# When β-W gets the lower nucleation barrier

**Premises.** I treat β as a polymorph of pure W, lying $\delta>0$ per atom above α. Nuclei are unstrained spheres with bulk chemical potentials and constant interface energies $\gamma_i$ and atomic volumes $v_i$ ($s$ = α, $m$ = β). The gases are ideal. For WF₆ + 3H₂ → W + 6HF, the driving force to α is

$$\Delta\mu=k_BT\ln S,\qquad S=K_\alpha\,\frac{p_{\rm WF_6}\,p_{\rm H_2}^3\,(p^\circ)^2}{p_{\rm HF}^6},$$

where $K_\alpha$ is the equilibrium constant for depositing α, so $S=1$ at equilibrium with α.

**Barriers.** With $\Delta_s=\Delta\mu$ and $\Delta_m=\Delta\mu-\delta$, both positive, I maximise

$$G_i(r)=4\pi r^2\gamma_i-\frac{4\pi r^3}{3v_i}\Delta_i .$$

The maximum is at $r_i=2\gamma_iv_i/\Delta_i$, with height $W_i=16\pi\gamma_i^3v_i^2/(3\Delta_i^2)$. Hence

$$\frac{W_m}{W_s}=\frac{R^2}{(1-\delta/\Delta\mu)^2},\qquad R=\rho^{3/2}\omega,\quad \rho=\frac{\gamma_m}{\gamma_s},\quad \omega=\frac{v_m}{v_s}.$$

For $R<1$, β has the lower barrier when

$$\Delta\mu>\Delta\mu^*=\frac{\delta}{1-R},\qquad S^*=\exp\frac{\delta}{k_BT(1-R)}.$$

For $R\ge1$ it never does. I assume equal kinetic prefactors, so the lower barrier means the faster nucleation.

**Dimensions.** Six quantities ($\Delta\mu^*,\delta,\gamma_s,\gamma_m,v_s,v_m$) in two dimensions, energy and length, leave four groups: $\Delta\mu^*/\delta$, $\rho$, $\omega$ and $\gamma_sv_s^{2/3}/\delta$. The last cancels from the threshold. It survives in the common barrier there,

$$W^*=\frac{16\pi\gamma_s^3v_s^2(1-R)^2}{3\delta^2}.$$

**Limits**

- *Driving force or offset.* For $\delta\ll\Delta\mu$, $W_m/W_s=R^2(1+2\delta/\Delta\mu+\dots)$. Near $\Delta\mu=\delta$, with $y=\Delta\mu/\delta-1\to0^+$, it is $R^2y^{-2}(1+2y+\dots)$. For $\delta\ge\Delta\mu$, β has no critical nucleus.
- *Small $\rho$ or $\omega$.* $\Delta\mu^*/\delta=1+R+\dots$: the offset sets the threshold.
- *Large $\omega$.* The threshold diverges at $\omega_c=\rho^{-3/2}$, as $\Delta\mu^*/\delta=\omega_c/(\omega_c-\omega)$.
- *Large $\rho$.* It diverges at $\rho_c=\omega^{-2/3}$. With $g=1-\rho/\rho_c\to0^+$, $\Delta\mu^*/\delta=2/(3g)+1/6+\dots$
- *Temperature, at fixed $\delta$ and $R$.* For $k_BT\gg\Delta\mu^*$, $S^*=1+t+t^2/2+\dots$ with $t=\Delta\mu^*/k_BT$. For $k_BT\ll\Delta\mu^*$, $S^*$ is exponentially large.

**Crossovers.** The excess $\Delta\mu^*-\delta=\delta R/(1-R)$ equals $\delta$ at $R=1/2$; for $1/2<R<1$ it is larger than $\delta$. The thermal crossover is at $k_BT=\Delta\mu^*$.

**Model numbers.** I take $T=$ 700 K and assume $\delta=$ 0.1 eV, $\gamma_s=$ 3 J/m², $v_s=$ 0.016 nm³, $\omega=$ 1.01 and three values of $\rho$:

| assumed $\rho$ | $R$ | $\Delta\mu^*$ (eV) | $S^*$ | $W^*/k_BT$ |
|---|---|---|---|---|
| 0.7 | 0.592 | 0.245 | 57.9 | 7790 |
| 0.8 | 0.723 | 0.361 | 395 | 3590 |
| 0.9 | 0.862 | 0.726 | 1.70 × 10⁵ | 884 |

All three rows have $R>1/2$ and $k_BT<\Delta\mu^*$. At $\rho=$ 0.8, starting from equilibrium with α, I reach the threshold by multiplying $p_{\rm H_2}$ alone by $(S^*)^{1/3}=$ 7.34, or $p_{\rm WF_6}$ alone by $S^*$. The logarithmic slope

$$\frac{\partial\ln\Delta\mu^*}{\partial\ln\rho}=\frac{3R}{2(1-R)}$$

is 3.91 there, so a small relative error in $\rho$ is amplified by that factor in $\ln S^*$.

The β barrier relative to the α barrier, $W_m/W_s$, is plotted against $\Delta\mu$ for the three assumed values of $\rho$, with $\delta=$ 0.1 eV and $\omega=$ 1.01 held fixed. Each curve falls through 1 at its own $\Delta\mu^*$, which moves from 0.245 eV at $\rho=$ 0.7 to 0.726 eV at $\rho=$ 0.9; to the right of that crossing β has the lower barrier.

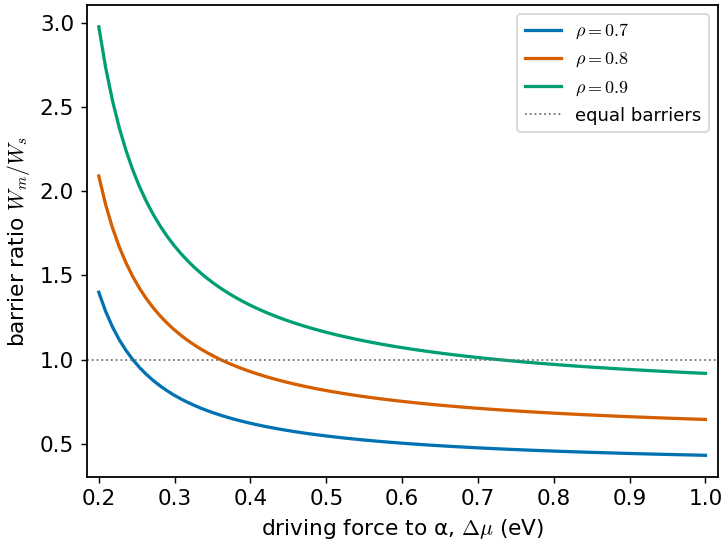

Every barrier in the table exceeds 100 $k_BT$. The threshold therefore ranks the two nucleation rates; it does not make either barrier small.